## First-order oscillation of the oscillator's adiabatic invariant

One mode of a trapped ion of mass $m$ is modelled, during decompression of the trap, by

$$H(t)=\frac{p^2}{2m}+\frac12 m\omega^2(t)\,q^2 .$$

The frequency is $\omega(t)=\Omega(t/\tau)\ge\omega_{\min}>0$, with a fixed profile $\Omega$ and a long ramp time $\tau$. The first three derivatives of $\Omega$ are continuous and absolutely integrable, and they vanish as $t\to-\infty$, where $\omega\to\omega_i$. Define

$$\epsilon(t)=\frac{\dot\omega}{\omega^2},\qquad \delta=\frac{1}{\omega_{\min}\tau}\ll1 .$$

Decompression means $\epsilon<0$. Rescaling time by $\tau$ shows that $\epsilon$ and $\int\epsilon^2\omega\,dt$ are $O(\delta)$, while $\dot\epsilon/\omega$, its total variation, $\int|\epsilon\dot\epsilon|\,dt$ and $\int|\epsilon|^3\omega\,dt$ are $O(\delta^2)$.

The action $I$ and the phase $\phi$ are defined by

$$q=\sqrt{\frac{2I}{m\omega}}\,\sin\phi,\qquad p=\sqrt{2Im\omega}\,\cos\phi, \tag{1}$$

so that $I=E/\omega$, with $E$ the instantaneous energy, and $\phi=0$ at a passage through $q=0$. We derive three statements. The action obeys

$$\frac{dI}{dt}=-I\,\frac{\dot\omega}{\omega}\cos2\phi . \tag{2}$$

To first order it oscillates about its initial value $I_0$, without drift and with relative amplitude $|\dot\omega|/2\omega^2$:

$$I=I_0\left[1-\frac{\dot\omega}{2\omega^2}\sin2\phi+O(\delta^2)\right]. \tag{3}$$

A quantum oscillator that starts in its ground state populates the instantaneous level $n=2$ with probability

$$P_2=\frac{\dot\omega^2}{32\,\omega^4}+O(\delta^3). \tag{4}$$

### First derivation: flow in phase space

Along a classical trajectory $\dot E=\partial H/\partial t=m\omega\dot\omega q^2=2I\dot\omega\sin^2\phi$. Hence

$$\dot I=\frac{\dot E}{\omega}-\frac{\dot\omega}{\omega}I=I\frac{\dot\omega}{\omega}\left(2\sin^2\phi-1\right),$$

which is (2). Differentiating $\tan\phi=m\omega q/p$ with $\dot q=p/m$ and $\dot p=-m\omega^2q$ gives

$$\dot\phi=\omega\left(1+\frac\epsilon2\sin2\phi\right). \tag{5}$$

Now introduce the corrected action

$$J=I\left(1+\frac\epsilon2\sin2\phi\right).$$

In $\dot J$, the term from $\dot I$ is $-\epsilon\omega I\cos2\phi\,(1+\tfrac12\epsilon\sin2\phi)$. By (5) the term from $\dot\phi$ is its opposite. What remains is

$$\dot J=\frac{\dot\epsilon}{2}\,I\sin2\phi,\qquad\text{so that}\qquad \frac{d\ln J}{dt}=\frac{\dot\epsilon}{2}\sin2\phi+O(\epsilon\dot\epsilon).$$

Equation (5) also gives $\sin2\phi=-(2\omega)^{-1}\,d(\cos2\phi)/dt+O(\epsilon)$. Integrating by parts from $t=-\infty$, where $J=I_0$, we find

$$\ln\frac{J}{I_0}=-\frac{\dot\epsilon}{4\omega}\cos2\phi+\frac14\int_{-\infty}^t\cos2\phi\;\frac{d}{dt'}\!\left(\frac{\dot\epsilon}{\omega}\right)dt'+O(\delta^2).$$

Each term on the right is $O(\delta^2)$, uniformly in time and in the initial phase. Thus $J=I_0[1+O(\delta^2)]$, and solving the definition of $J$ for $I$ gives (3).

For the quantum statement we use the theorem that, under a quadratic Hamiltonian, the Wigner function is carried along the classical trajectories. The Wigner function of the instantaneous level $n$ is

$$W_n=\frac{(-1)^n}{\pi\hbar}\,e^{-2I/\hbar}L_n(4I/\hbar),$$

where $L_n$ is a Laguerre polynomial. The initial ground state therefore evolves into $W=e^{-2I_0/\hbar}/\pi\hbar$, where $I_0(q,p,t)$ is the initial action of the trajectory that reaches $(q,p)$ at time $t$.

The flow is linear and preserves area, so $I_0$ is a positive quadratic form in $q$ and $p$ with the same determinant as $I$. Every such form can be written

$$I_0=I\left[\cosh2r+\sinh2r\,\sin(2\phi+\chi)\right],\qquad r\ge0, \tag{6}$$

with a squeeze parameter $r(t)$ and an angle $\chi(t)$. Comparison with (3) gives $\sinh2r=|\epsilon|/2+O(\delta^2)$, that is, $r=|\epsilon|/4+O(\delta^2)$.

The population is the overlap $P_2=2\pi\hbar\int WW_2\,dq\,dp$, and the area element is $dI\,d\phi$. Put $x=2I/\hbar$ and $s=1+\cosh2r+\sinh2r\sin(2\phi+\chi)$. Since $L_2(2x)=1-4x+2x^2$,

$$P_2=\frac1\pi\int_0^{2\pi}\!d\phi\int_0^\infty\!dx\,e^{-sx}(1-4x+2x^2)=\frac1\pi\int_0^{2\pi}\!d\phi\left(\frac1s-\frac4{s^2}+\frac4{s^3}\right).$$

The angular mean of $1/(A+B\sin2\phi)$ is $(A^2-B^2)^{-1/2}$ for $A>|B|$. This formula and its first two derivatives with respect to $A$ give the means

$$\overline{s^{-1}}=\frac{1}{2\cosh r},\qquad \overline{s^{-2}}=\frac{1}{4\cosh r},\qquad \overline{s^{-3}}=\frac{2+\tanh^2r}{16\cosh r}.$$

Their combination is

$$P_2=\frac{\sinh^2r}{2\cosh^3r}. \tag{7}$$

With $r=|\epsilon|/4+O(\delta^2)$ this becomes $\epsilon^2/32+O(\delta^3)$, which is (4).

### Second derivation: expansion in instantaneous eigenstates

Let $a=(m\omega q+ip)/\sqrt{2m\hbar\omega}$ and $N=a^\dagger a$. The instantaneous eigenstates $|n\rangle$, of energy $E_n=\hbar\omega(n+\tfrac12)$, are chosen with real wave functions and with $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Reality and normalisation make the Berry connection $i\langle n|\partial_t|n\rangle$ vanish. For $k\ne n$, differentiating the eigenvalue equation gives

$$\langle k|\partial_t|n\rangle=\frac{\langle k|\partial_tH|n\rangle}{E_n-E_k},\qquad \partial_tH=\frac{\hbar\dot\omega}{2}(a+a^\dagger)^2 .$$

The nonzero couplings are therefore

$$\langle n+2|\partial_t|n\rangle=-\langle n|\partial_t|n+2\rangle=-\frac{\dot\omega}{4\omega}\sqrt{(n+1)(n+2)} .$$

Expand the state as $|\psi\rangle=\sum_nc_ne^{-i(n+1/2)\theta}|n\rangle$, with $\theta=\int_0^t\omega\,dt'$. The Schrödinger equation for the column $c$ of amplitudes reads

$$\dot c=\frac{\epsilon\omega}{4}(K_+-K_-)\,c,\qquad K_+=e^{2i\theta}a^{\dagger2},\quad K_-=e^{-2i\theta}a^2 . \tag{8}$$

Here $a$ and $a^\dagger$ stand for their constant matrices in the basis $|n\rangle$. It follows that $c^\dagger K_-c=\langle a^2\rangle$, $[N,K_\pm]=\pm2K_\pm$ and $[K_-,K_+]=4N+2$.

We take an initial column $c^{(0)}$ for which all moments of $N$ are finite. By (8) and Grönwall's inequality they stay bounded independently of $\tau$, because $\int|\dot\omega/\omega|\,dt$ does not depend on $\tau$. The coupling in (8) is removed to first order by the substitution

$$b=\left[1+\frac{i\epsilon}{8}(K_++K_-)\right]c . \tag{9}$$

Since $\dot K_\pm=\pm2i\omega K_\pm$, the terms in $\epsilon\omega$ cancel from $\dot b$, leaving

$$\dot b=\frac{i\dot\epsilon}{8}(K_++K_-)\,c+\frac{i\epsilon^2\omega}{32}\left(K_+^2-K_-^2+4N+2\right)c .$$

The terms containing $K_\pm$ carry factors $e^{\pm2i\theta}$ or $e^{\pm4i\theta}$, and one integration by parts shows that they contribute $O(\delta^2)$ to $b$. In the remaining term $c$ may be replaced by $b$, with an integrated error of the same order. That term then produces pure phases:

$$b_n=e^{i(n+1/2)\gamma}c_n^{(0)}+O(\delta^2),\qquad \gamma=\frac18\int_{-\infty}^t\epsilon^2\omega\,dt'=O(\delta). \tag{10}$$

For the ground state, inverting (9) gives

$$c_2=-\frac{i\sqrt2}{8}\,\epsilon\,e^{2i\theta}+O(\delta^2),$$

and $|c_2|^2$ is (4).

The action operator is $\hat I=H/\omega=\hbar(N+\tfrac12)$. Equation (8) and the commutators give

$$\frac{d\langle\hat I\rangle}{dt}=\frac{\hbar\epsilon\omega}{2}\,c^\dagger(K_++K_-)c=\frac{\dot\omega}{\omega}\,\hbar\,\mathrm{Re}\langle a^2\rangle . \tag{11}$$

By (10), $b^\dagger Nb$ is constant up to $O(\delta^2)$. By (9), it equals $\langle N\rangle+\tfrac14i\epsilon\,c^\dagger(K_+-K_-)c$ to the same order. Therefore

$$\langle\hat I\rangle=\langle\hat I\rangle_{-\infty}-\frac\epsilon2\,\hbar\,\mathrm{Im}\langle a^2\rangle+O(\delta^2). \tag{12}$$

Now start in a coherent state, which is a displaced ground state. The Heisenberg equations are linear, so its centroid follows a classical trajectory, and its central second moments equal those of the evolving ground state. If the centroid is described by (1), then $\langle a\rangle=i\sqrt{I/\hbar}\,e^{-i\phi}$. Consequently $\langle\hat I\rangle$ exceeds its value for the evolving ground state by $I$, and $\hbar\langle a^2\rangle$ differs from its value for that state by $-Ie^{-2i\phi}$.

Subtracting the ground-state version of (11) gives (2). The same subtraction in (12) gives $I=I_0-\tfrac12\epsilon I\sin2\phi+O(\delta^2)$, which is (3).

### Decompression of a Be⁺ ion

Take a Be⁺ ion of mass 9.012 amu in a model trap with the assumed ramp

$$\omega^2=\omega_i^2(1-z)+\omega_f^2z,\qquad z=\tfrac12\left[1+\tanh(t/\tau)\right],$$

for which $\epsilon=(\omega_f^2-\omega_i^2)\,z(1-z)/\tau\omega^3$. The assumed parameters are $\omega_i/2\pi=$ 2 MHz, $\omega_f/2\pi=$ 0.5 MHz and $\tau=$ 2000 ns. The ground-state width $\sqrt{\hbar/2m\omega}$ grows from 16.7 nm to 33.5 nm. The mass sets this length but does not enter (2)–(4).

This ramp can be solved without expanding in $\delta$. In the variable $z$, the equation $\ddot u+\omega^2u=0$ has three regular singular points, with exponents $\pm i\omega_i\tau/2$ at $z=0$, $\pm i\omega_f\tau/2$ at $z=1$, and $0,1$ at infinity. The solution that starts as $e^{-i\omega_it}$ is therefore

$$u=z^{-i\omega_i\tau/2}(1-z)^{i\omega_f\tau/2}\,{}_2F_1(i\kappa,\,1+i\kappa;\,1-i\omega_i\tau;\,z),\qquad \kappa=\tfrac12(\omega_f-\omega_i)\tau .$$

By (6), the ratio $I/I_0$ has principal values $e^{\pm2r}$, so its mean over the initial phase is $\cosh2r$. Taking the same mean over the trajectories $q\propto\mathrm{Re}(ue^{-i\phi_0})$, with $\phi_0$ uniformly distributed, gives

$$\cosh2r=\frac{|\dot u|^2+\omega^2|u|^2}{2\omega\omega_i}. \tag{13}$$

| $t/\tau$ | $\omega/2\pi$ (MHz) | Relative amplitude $\lvert\epsilon\rvert/2$ | $\epsilon^2/32$ | $P_2$ from (7) and (13) |
|---|---|---|---|---|
| −1 | 1.88 | 0.00234 | 6.84 × 10⁻⁷ | 6.83 × 10⁻⁷ |
| 0 | 1.46 | 0.0120 | 1.81 × 10⁻⁵ | 1.81 × 10⁻⁵ |
| 1 | 0.835 | 0.0269 | 9.06 × 10⁻⁵ | 9.12 × 10⁻⁵ |
| 2 | 0.563 | 0.0147 | 2.71 × 10⁻⁵ | 2.73 × 10⁻⁵ |

The last two columns agree within one percent in each row.

As $t\to\infty$, Gauss's connection formula gives $u$ a component $e^{+i\omega_ft}$ with coefficient $C=\Gamma(1-i\omega_i\tau)\Gamma(i\omega_f\tau)/[\Gamma(i\kappa)\Gamma(1+i\kappa)]$. Equation (13) and the constancy of the Wronskian then yield

$$\sinh^2r=\frac{\omega_f}{\omega_i}|C|^2=\frac{\sinh^2\pi\kappa}{\sinh(\pi\omega_i\tau)\,\sinh(\pi\omega_f\tau)},$$

which falls as $e^{-2\pi\omega_f\tau}$ for large $\tau$. The model's final population is $P_2=$ 3.58 × 10⁻¹⁸. The population (4) thus follows the instantaneous slope of the ramp and returns to the ground state, apart from this exponentially small remainder.

The leading-order population (4) at $t=\tau$ is compared in the figure with the exact value from (7) and (13) and with the final population, as the ramp time is varied at fixed $\omega_i/2\pi=$ 2 MHz and $\omega_f/2\pi=$ 0.5 MHz. For slow ramps the exact population at $t=\tau$ approaches the $\tau^{-2}$ law of (4), while the final population falls exponentially and lies far below it. For fast ramps the expansion fails: both exact populations level off, whereas $\epsilon^2/32$ keeps growing as $\tau$ decreases.

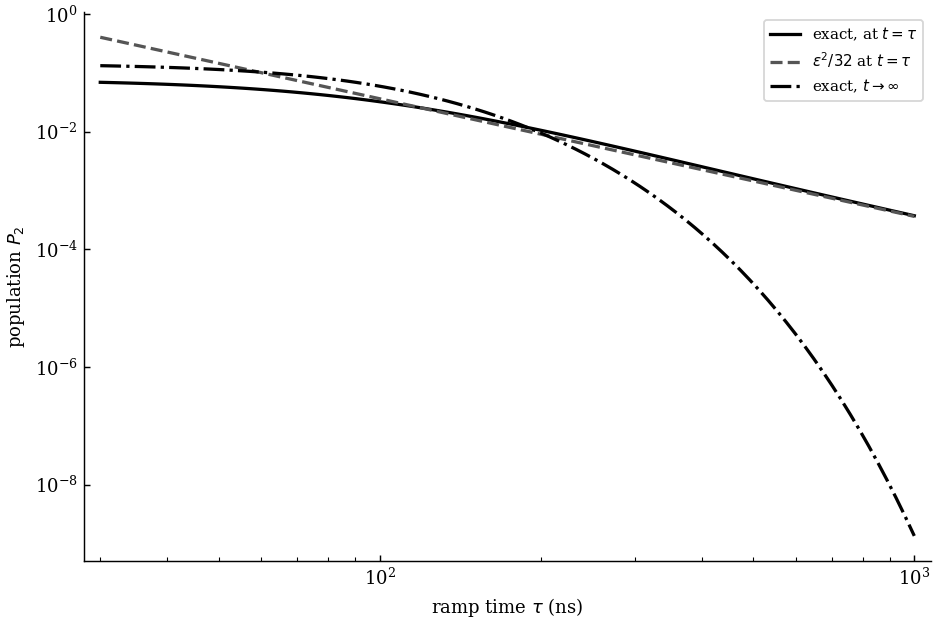

### What each route assumes

**Both routes** assume a harmonic well with a fixed centre, no damping or noise, and a frequency bounded away from zero. Equation (2) needs no slowness. Equations (3) and (4) need $\delta\ll1$ and a smooth start.

The role of the smooth start follows from (9). Suppose that $\omega$ is constant until $t_0$, where $\epsilon$ jumps to $\epsilon_0$. Then $c$ is continuous, while for the ground state $b_2$ jumps to $i\sqrt2\,\epsilon_0e^{2i\theta(t_0)}/8$. To leading order,

$$P_2=\frac1{32}\left|\epsilon(t)-\epsilon_0e^{-2i\Delta\theta}\right|^2,\qquad \Delta\theta=\theta(t)-\theta(t_0).$$

While $\epsilon$ stays at $\epsilon_0$, this is $\tfrac18\epsilon_0^2\sin^2\Delta\theta$, which oscillates between zero and four times the value (4).

**The phase-space route** uses Hamilton's equations for (2) and (3). Its relative error is independent of the amplitude, because the equations for $\phi$ and $\ln I$ do not contain $I$. Its quantum step assumes a quadratic Hamiltonian, for the transport of the Wigner function, and the ground state as initial state. Under these premises (7) holds at any ramp speed, and slowness enters through the value of $r$.

**The eigenstate route** uses the discrete, nondegenerate spectrum, the gap $2\hbar\omega$ between coupled levels, and finite moments of $N$. The initial state need not be Gaussian: from level $n$, equations (9) and (10) give the leading populations $\epsilon^2(n+1)(n+2)/64$ in level $n+2$ and $\epsilon^2n(n-1)/64$ in level $n-2$. The expansion of the amplitudes accordingly requires $|\epsilon|(n+1)\ll1$. This route obtains (2) and (3) for the centroid of a coherent state of fixed amplitude, and the linearity of the motion extends them to any amplitude.